\section{Relaxation, diffusion and sensitivity limits of imaging resolution}

\subsection{Premises and conventions}

We derive the resolution of a magnetic resonance image, and the time needed to record it, from the following premises. SI units are used.

\begin{enumerate}
\item Nuclei of spin $I$ and gyromagnetic ratio $\gamma>0$ lie in a uniform field $B_0$ along $z$. They give a single line at $\omega_0=\gamma B_0$, without quadrupolar or other splitting, and relax exponentially with uniform times $T_1$ and $T_2$. The temperature $T$ satisfies $\hbar\omega_0\ll k_BT$.
\item The spins diffuse with a uniform, isotropic coefficient $D$ in an unbounded medium, without drift or reflecting walls.
\item Instantaneous $\pi/2$ pulses are applied at intervals $T_R$, and any remaining transverse magnetisation is destroyed before each pulse. The object to be imaged is the transverse magnetisation $m_0(\mathbf r)$ just after a pulse. It is real, vanishes at large distances and is the same after every pulse.
\item During a readout, which lasts from the pulse at $t=0$ to $t=t_a<T_R$, the precession is governed by the longitudinal field $B_0+\mathbf G\cdot\mathbf r$ with constant $\mathbf G$. The magnitude $G$ is the same for all $N_e$ excitations, and the directions are spread uniformly over the sphere. Directions and sampling times are dense enough for sums over samples to be replaced by integrals.
\item The receiving coil produces a field per unit current $\beta$ along $y$, uniform over the object. The noise is the Johnson noise of a resistance $R$ at temperature $T$, and the signal envelope varies slowly on the scale $1/\omega_0$.
\end{enumerate}

The complex transverse magnetisation in the rotating frame is defined by $M_x+iM_y=m\,e^{-i\omega_0t}$. Spatial Fourier transforms are written
\begin{equation}
\tilde m(\mathbf q,t)=\int m(\mathbf r,t)\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r ,
\end{equation}
so that wave numbers are in radians per unit length. The width of a function means its full width at half maximum.

\subsection{The signal and its filter}

Under premises 1, 2 and 4 the magnetisation obeys the Bloch--Torrey equation
\begin{equation}
\frac{\partial m}{\partial t}=-i\gamma\,(\mathbf G\cdot\mathbf r)\,m-\frac{m}{T_2}+D\nabla^2m .
\label{eq:torrey}
\end{equation}
A uniform coil responds to the total transverse moment, $S(t)=\int m\,d^3r=\tilde m(\mathbf 0,t)$. The Fourier transform turns multiplication by $\mathbf r$ into $i\nabla_{\mathbf q}$ and $\nabla^2$ into $-q^2$, so that Eq.~\eqref{eq:torrey} becomes an equation of first order,
\begin{equation}
\frac{\partial\tilde m}{\partial t}-\gamma\,\mathbf G\cdot\nabla_{\mathbf q}\tilde m=-\left(\frac1{T_2}+Dq^2\right)\tilde m .
\label{eq:fourier}
\end{equation}
To find $\tilde m(\mathbf 0,t)$ we follow the characteristic $\mathbf q(t')=\gamma\mathbf G\,(t-t')$, which starts at $\gamma\mathbf Gt$ when $t'=0$ and reaches the origin when $t'=t$. Along it $d\mathbf q/dt'=-\gamma\mathbf G$, and the left side of Eq.~\eqref{eq:fourier} is a total derivative:
\begin{equation}
\frac{d}{dt'}\,\tilde m\bigl(\mathbf q(t'),t'\bigr)=-\left[\frac1{T_2}+D\gamma^2G^2(t-t')^2\right]\tilde m\bigl(\mathbf q(t'),t'\bigr).
\end{equation}
Integration from $0$ to $t$, with $\int_0^t(t-t')^2dt'=t^3/3$, gives
\begin{equation}
S(t)=\tilde m_0(\gamma\mathbf Gt)\,\exp\left(-\frac{t}{T_2}-\frac13D\gamma^2G^2t^3\right).
\end{equation}
Each readout therefore samples the transform of the object along the ray $\mathbf k=\gamma\mathbf Gt$, starting from $\mathbf k=\mathbf 0$. Eliminating the time by $t=k/(\gamma G)$, with $k=|\mathbf k|$, we obtain
\begin{equation}
S(\mathbf k)=\tilde m_0(\mathbf k)\,H(k),\qquad
H(k)=\exp\left(-\frac{k}{\gamma GT_2}-\frac{Dk^3}{3\gamma G}\right).
\label{eq:filter}
\end{equation}
Relaxation and diffusion act together as an isotropic low-pass filter, which does not depend on the object and has $H(0)=1$.

\subsection{Blurring of the image}

The readouts fill a sphere of radius $K=\gamma Gt_a$. We define the voxel edge $\Delta x$ as half the shortest sampled wavelength, and the image $\rho$ as the inverse transform of the data:
\begin{equation}
\Delta x=\frac{\pi}{K}=\frac{\pi}{\gamma Gt_a},\qquad
\rho(\mathbf r)=\frac1{(2\pi)^3}\int_{k\le K}S(\mathbf k)\,e^{i\mathbf k\cdot\mathbf r}\,d^3k .
\label{eq:image}
\end{equation}
Since $K$ is the same in every direction, the voxels are isotropic.

We measure blurring on a depth profile, that is, on the image integrated over $y$ and $z$. This integration produces $(2\pi)^2\delta(k_y)\delta(k_z)$ in Eq.~\eqref{eq:image} and leaves a one-dimensional inverse transform of the product $\tilde m_0H$. By the convolution theorem, the profile of the image is the profile of the object convolved with
\begin{equation}
P(x)=\frac1{2\pi}\int_{-K}^{K}H(|k|)\,e^{ikx}\,dk=\frac1\pi\int_0^KH(k)\cos kx\,dk .
\label{eq:psf}
\end{equation}
Thus $P$ is the profile recorded for a thin plane layer. Its three sources of width can be isolated in turn.

\paragraph{Truncation.} For $H=1$, Eq.~\eqref{eq:psf} gives $P=\sin(Kx)/(\pi x)$. This falls to half its peak where $\sin u/u=1/2$ with $u=Kx$, that is at $u=1.90$. The width is $1.21\,\Delta x$.

\paragraph{Relaxation.} For $D=0$ and $K\to\infty$ the filter is $e^{-ak}$ with $a=1/(\gamma GT_2)$, and
\begin{equation}
P(x)=\frac1\pi\,\mathrm{Re}\,\frac1{a-ix}=\frac1\pi\,\frac{a}{a^2+x^2}.
\end{equation}
This Lorentzian falls to half its peak at $x=\pm a$, so the linewidth blurring is
\begin{equation}
w_T=\frac{2}{\gamma GT_2}.
\label{eq:wT}
\end{equation}
It equals the width $2/T_2$ of the line in angular frequency, divided by the frequency change $\gamma G$ per unit length.

\paragraph{Diffusion.} For $T_2\to\infty$ and $K\to\infty$ the filter contains a single length, $\ell_D=(D/\gamma G)^{1/3}$. The substitution $v=k\ell_D$ gives
\begin{equation}
P(x)=\frac1{\pi\ell_D}\,f\!\left(\frac{x}{\ell_D}\right),\qquad
f(u)=\int_0^\infty e^{-v^3/3}\cos uv\,dv .
\end{equation}
With $v^3/3$ as the variable of integration, the peak value is $f(0)=3^{-2/3}\,\Gamma(1/3)$. Numerical solution of $f(u)=f(0)/2$ gives the half-maximum point $u=1.29$. Since $f$ contains no parameter, the diffusion blurring is
\begin{equation}
w_D=c_D\left(\frac{D}{\gamma G}\right)^{1/3},\qquad c_D=2.58.
\label{eq:wD}
\end{equation}

Halving $w_T$ requires twice the gradient, whereas halving $w_D$ requires eight times the gradient. Equating Eqs.~\eqref{eq:wT} and \eqref{eq:wD} shows that the two widths coincide at
\begin{equation}
G_\times=\left(\frac{2}{c_D}\right)^{3/2}\frac{1}{\gamma\sqrt{DT_2^3}} .
\label{eq:Gcross}
\end{equation}
Because $w_D/w_T\propto G^{2/3}$, linewidth blurring is the larger below $G_\times$ and diffusion blurring is the larger above it.

\subsection{The gradient required for a given voxel}

To treat the three effects together we put $v=k/K$ and $\gamma G=K/t_a$ in Eq.~\eqref{eq:filter}:
\begin{equation}
H=\exp\left(-\frac{t_a}{T_2}\,v-\frac{DK^2t_a}{3}\,v^3\right),\qquad 0\le v\le1 .
\end{equation}
As a convention, we call a voxel $\Delta x$ resolved if the highest sampled wave number keeps at least the fraction $1/e$ of its amplitude, $H(K)\ge e^{-1}$. With $K=\pi/\Delta x$ this condition reads
\begin{equation}
t_a\left(\frac1{T_2}+\frac{\pi^2D}{3\,\Delta x^2}\right)\le1 .
\end{equation}
It sets a longest readout,
\begin{equation}
t_a^{\max}=\frac{T_2}{1+\Delta x_*^2/\Delta x^2},\qquad
\Delta x_*=\pi\sqrt{\frac{DT_2}{3}},
\label{eq:tmax}
\end{equation}
and, through Eq.~\eqref{eq:image}, a smallest gradient,
\begin{equation}
G_{\min}=\frac{\pi}{\gamma\,\Delta x\,t_a^{\max}}=\frac{\pi}{\gamma T_2\,\Delta x}+\frac{\pi^3D}{3\gamma\,\Delta x^3}.
\label{eq:Gmin}
\end{equation}
The right side decreases monotonically with $\Delta x$, so each available gradient defines one smallest resolved voxel. For $\Delta x\gg\Delta x_*$ the first term dominates and this voxel is $(\pi/2)\,w_T$. For $\Delta x\ll\Delta x_*$ the second term dominates and it is $3^{-1/3}\pi\ell_D$. The two limits reproduce the dependence on $G$ found in Eqs.~\eqref{eq:wT} and \eqref{eq:wD}.

At $t_a=t_a^{\max}$ the profile of a thin layer is
\begin{equation}
P(x)=\frac1{\Delta x}\int_0^1e^{-(1-p)v-pv^3}\cos\frac{\pi vx}{\Delta x}\,dv,\qquad
p=\frac{\Delta x_*^2}{\Delta x^2+\Delta x_*^2},
\label{eq:combined}
\end{equation}
where $p$ is the share of diffusion in the decay exponent at $k=K$. The width is therefore $\Delta x$ times a function of $p$. Numerical evaluation gives $1.41\,\Delta x$ for $p=0$ and $1.38\,\Delta x$ for $p=1$, so in both limits the convention keeps the true width in a fixed ratio to the voxel edge.

\subsection{Signal and noise in a voxel}

For $\hbar\omega_0\ll k_BT$, Curie's law gives the equilibrium magnetisation $M_0$ of spins of number density $n$. Each pulse sets the longitudinal magnetisation to zero. In a uniform region it then recovers exponentially, and the next pulse turns the recovered value $M$ into the transverse plane:
\begin{equation}
M_0=\frac{n\gamma^2\hbar^2I(I+1)B_0}{3k_BT},\qquad M=M_0\left(1-e^{-T_R/T_1}\right).
\label{eq:curie}
\end{equation}

By the principle of reciprocity, the flux through the coil is $\beta\int M_y\,d^3r=\beta\,\mathrm{Im}(Se^{-i\omega_0t})$. For a slowly varying envelope, Faraday's law then gives the voltage
\begin{equation}
V(t)=\omega_0\beta\,\mathrm{Re}\left(Se^{-i\omega_0t}\right).
\end{equation}
The receiver forms one complex sample in each dwell time $\tau$,
\begin{equation}
s=\frac2\tau\int_{t}^{t+\tau}V(t')\,e^{i\omega_0t'}\,dt' .
\end{equation}
We take $\tau$ to span a whole number of carrier periods and to be short on the scale over which $S$ varies. The signal part of a sample is then $s=\omega_0\beta S$.

By Nyquist's theorem the noise voltage has the one-sided spectral density $4k_BTR$, which corresponds to the correlation function $\langle V(t)V(t')\rangle=2k_BTR\,\delta(t-t')$. The real part of a sample thus has the variance
\begin{equation}
\sigma_s^2=\frac4{\tau^2}\,2k_BTR\int_0^\tau\cos^2\omega_0t\,dt=\frac{4k_BTR}{\tau}.
\end{equation}
The imaginary part has the same variance. The two parts are uncorrelated, since sine and cosine are orthogonal over the dwell time, and samples from different intervals are uncorrelated as well.

Samples along a ray are separated by $\delta k=\gamma G\tau=K\tau/t_a$. A spherical shell of volume $4\pi k^2\delta k$ contains $N_e$ of them, one from each ray. The discrete form of Eq.~\eqref{eq:image}, applied to the voltage samples, is therefore
\begin{equation}
\rho_V(\mathbf r)=\sum_jW_j\,s_j\,e^{i\mathbf k_j\cdot\mathbf r},\qquad
W_j=\frac{4\pi k_j^2\,\delta k}{(2\pi)^3N_e}=\frac{k_j^2\,\delta k}{2\pi^2N_e}.
\end{equation}
Its signal part is $\omega_0\beta\rho$, which is real because $m_0$ is real and $H$ is real and isotropic. Multiplying a sample by a phase factor leaves the variance of its real part unchanged, since the two parts are uncorrelated and have equal variances. The variances of the samples therefore add with weights $W_j^2$. Replacing the sum by $(N_e/\delta k)\int_0^Kdk$, we find for the real part of the image
\begin{equation}
\sigma^2=\sigma_s^2\sum_jW_j^2
=\frac{4k_BTR}{\tau}\,\frac{\delta k}{4\pi^4N_e}\,\frac{K^5}{5}
=\frac{\pi^2k_BTR}{5N_et_a\,\Delta x^6}.
\label{eq:variance}
\end{equation}
The last step uses $\delta k/\tau=K/t_a$ and $K=\pi/\Delta x$. The dwell time has cancelled, and the noise depends on the sampling through the voxel edge and the total receiving time $N_et_a$.

Since $H(0)=1$, the filter passes the long-wavelength part of the object with unit gain, and the image level corresponding to a uniform magnetisation $M$ is $\omega_0\beta M$. We define the signal-to-noise ratio as this level divided by $\sigma$:
\begin{equation}
\mathrm{SNR}=\omega_0\beta M\,\Delta x^3\sqrt{\frac{5N_et_a}{\pi^2k_BTR}} .
\label{eq:snr}
\end{equation}

\subsection{The measuring time}

The experiment lasts $t_{\mathrm{exp}}=N_eT_R$. Solving Eq.~\eqref{eq:snr} for $N_e$ gives
\begin{equation}
t_{\mathrm{exp}}=\frac{\pi^2k_BTR\,T_R\,\mathrm{SNR}^2}{5\,(\omega_0\beta M)^2\,t_a\,\Delta x^6}.
\label{eq:time}
\end{equation}
For a given sample, field, coil, repetition time and signal-to-noise ratio, \emph{and a fixed readout duration}, the time scales as $\Delta x^{-6}$. One factor $\Delta x^3$ is the voxel volume in Eq.~\eqref{eq:snr}, and it is squared because the ratio grows as the square root of the number of excitations. Keeping $t_a$ fixed means raising the gradient as $1/\Delta x$. If the gradient is held fixed instead, then $t_a=\pi/(\gamma G\Delta x)$ and the time scales as $\Delta x^{-5}$, down to the smallest voxel allowed by Eq.~\eqref{eq:Gmin}.

The time in Eq.~\eqref{eq:time} falls as $t_a$ grows, so the fastest experiment that resolves $\Delta x$ uses $t_a=t_a^{\max}$, provided this is shorter than $T_R$. Inserting Eq.~\eqref{eq:tmax} gives
\begin{equation}
t_{\mathrm{exp}}^{\min}=\frac{A}{\Delta x^6}\left(1+\frac{\Delta x_*^2}{\Delta x^2}\right),\qquad
A=\frac{\pi^2k_BTR\,T_R\,\mathrm{SNR}^2}{5\,(\omega_0\beta M)^2\,T_2}.
\label{eq:final}
\end{equation}
Its logarithmic slope is
\begin{equation}
\frac{d\ln t_{\mathrm{exp}}^{\min}}{d\ln\Delta x}=-(6+2p).
\end{equation}
For $\Delta x\gg\Delta x_*$ the readout is limited by $T_2$ and the $\Delta x^{-6}$ law holds. For $\Delta x\ll\Delta x_*$ diffusion shortens the readout to $3\Delta x^2/(\pi^2D)$, and the law steepens to $\Delta x^{-8}$.

The repetition time enters $A$ through the factor $u/(1-e^{-u})^2$, where $u=T_R/T_1$. This factor diverges for both small and large $u$. Its logarithmic derivative, $1/u-2/(e^u-1)$, vanishes where $e^u=1+2u$, and the single positive root gives the best choice, $T_R=1.26\,T_1$.

Premise 4 also asks for enough directions. For an object contained in a sphere of diameter $L$, we adopt the criterion that the area per ray on the sphere $k=K$ be no larger than the square of the Nyquist spacing $2\pi/L$. From $4\pi K^2/N_e\le(2\pi/L)^2$ follows
\begin{equation}
N_e\ge\pi\left(\frac{L}{\Delta x}\right)^2 .
\label{eq:rays}
\end{equation}
Equation~\eqref{eq:final} gives the measuring time when the number of excitations it requires meets this bound.

\subsection{Illustration: $^7$Li in a polymer electrolyte film}

Consider a model of mobile $^7$Li ions in a polymer electrolyte film that obeys premises 1 to 5. In keeping with premise 2, the film enters through $m_0$, and its faces are not treated as reflecting walls. All the following parameters are assumed, round values, and the results belong to this model.

For the spins we assume $I=1.5$, $\gamma=10^{8}\ \mathrm{rad\,s^{-1}\,T^{-1}}$, $n=10^{27}\ \mathrm{m^{-3}}$, $T_1=0.5\ \mathrm{s}$, $T_2=10\ \mathrm{ms}$ and $D=10^{-11}\ \mathrm{m^2\,s^{-1}}$. For the coil we assume $\beta=5\ \mathrm{mT\,A^{-1}}$ and $R=1\ \Omega$, and the piece of film is assumed to fit within a sphere of diameter $L=2\ \mathrm{mm}$. The conditions of the experiment are $B_0=10\ \mathrm{T}$, $T=350\ \mathrm{K}$, a largest gradient of $1\ \mathrm{T\,m^{-1}}$, a required $\mathrm{SNR}=10$ and an available time of $10^{5}\ \mathrm{s}$.

At the largest gradient, Eqs.~\eqref{eq:wT} and \eqref{eq:wD} give
\begin{equation}
w_T=2\ \mu\mathrm{m},\qquad w_D=1.20\ \mu\mathrm{m}.
\end{equation}
Linewidth blurring is the larger, in agreement with Eq.~\eqref{eq:Gcross}, which places the crossover at $G_\times=2.16\ \mathrm{T\,m^{-1}}$. The length in Eq.~\eqref{eq:tmax} is $\Delta x_*=0.574\ \mu\mathrm{m}$. Solving Eq.~\eqref{eq:Gmin} gives a smallest resolved voxel of $3.24\ \mu\mathrm{m}$, for which the width of the profile \eqref{eq:combined} is $4.57\ \mu\mathrm{m}$.

The best repetition time is $T_R=0.628\ \mathrm{s}$. Equation~\eqref{eq:curie} then gives $M_0=2.88 \times 10^{-4}\ \mathrm{A\,m^{-1}}$ and $M=2.06 \times 10^{-4}\ \mathrm{A\,m^{-1}}$. By Eq.~\eqref{eq:final}, an image with the smallest resolved voxel would take $5.0 \times 10^{10}\ \mathrm{s}$, far more than the time available. Solving the same equation for the voxel that can be reached in the available time gives
\begin{equation}
\Delta x=28.8\ \mu\mathrm{m}.
\end{equation}
This experiment uses a readout of $10.0\ \mathrm{ms}$ and a gradient of $0.109\ \mathrm{T\,m^{-1}}$. Its $1.59 \times 10^{5}$ excitations exceed the $1.52 \times 10^{4}$ required by Eq.~\eqref{eq:rays}. The voxel is much larger than $\Delta x_*$, so the $\Delta x^{-6}$ regime applies, and halving the edge would multiply the time by $64.1$. The isotropic resolution of the model film is thus limited by sensitivity, at a voxel edge $8.9$ times that which relaxation and diffusion allow at the largest gradient.

A bend at $\Delta x_*=0.574\ \mu\mathrm{m}$ separates the $\Delta x^{-3}$ branch of the required gradient, set by diffusion, from the $\Delta x^{-1}$ branch, set by relaxation. The figure shows $G_{\min}$ of Eq.~\eqref{eq:Gmin} and its two terms for the model film, with $T_2=10\ \mathrm{ms}$ and $D=10^{-11}\ \mathrm{m^2\,s^{-1}}$. The curve meets the largest gradient at $3.24\ \mu\mathrm{m}$, on the relaxation branch, whereas the $28.8\ \mu\mathrm{m}$ voxel that sensitivity allows in the available time needs only $0.109\ \mathrm{T\,m^{-1}}$.

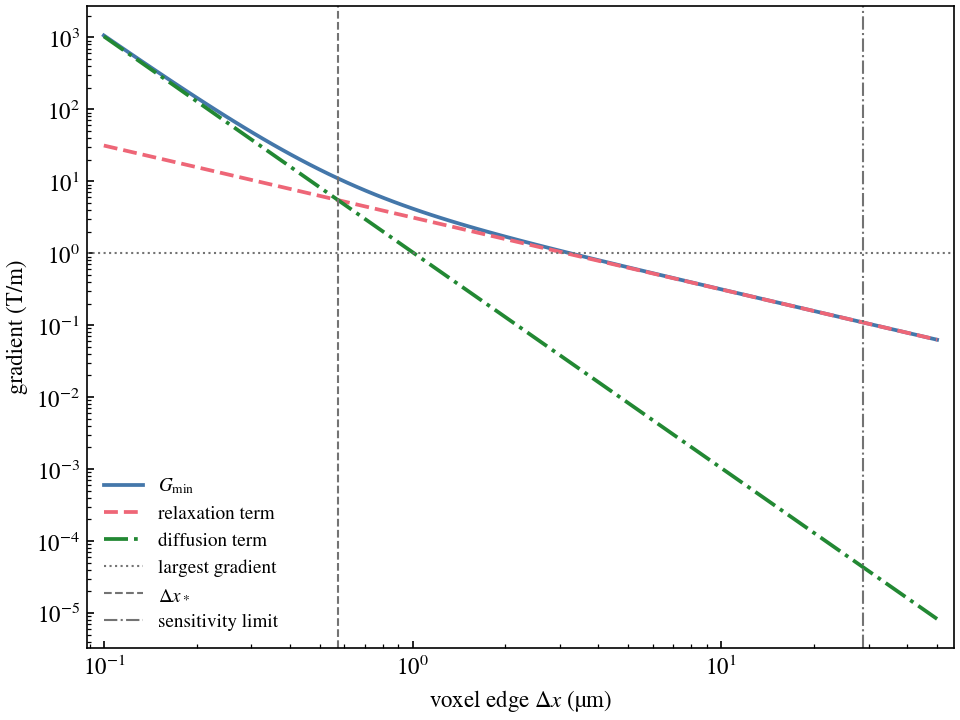

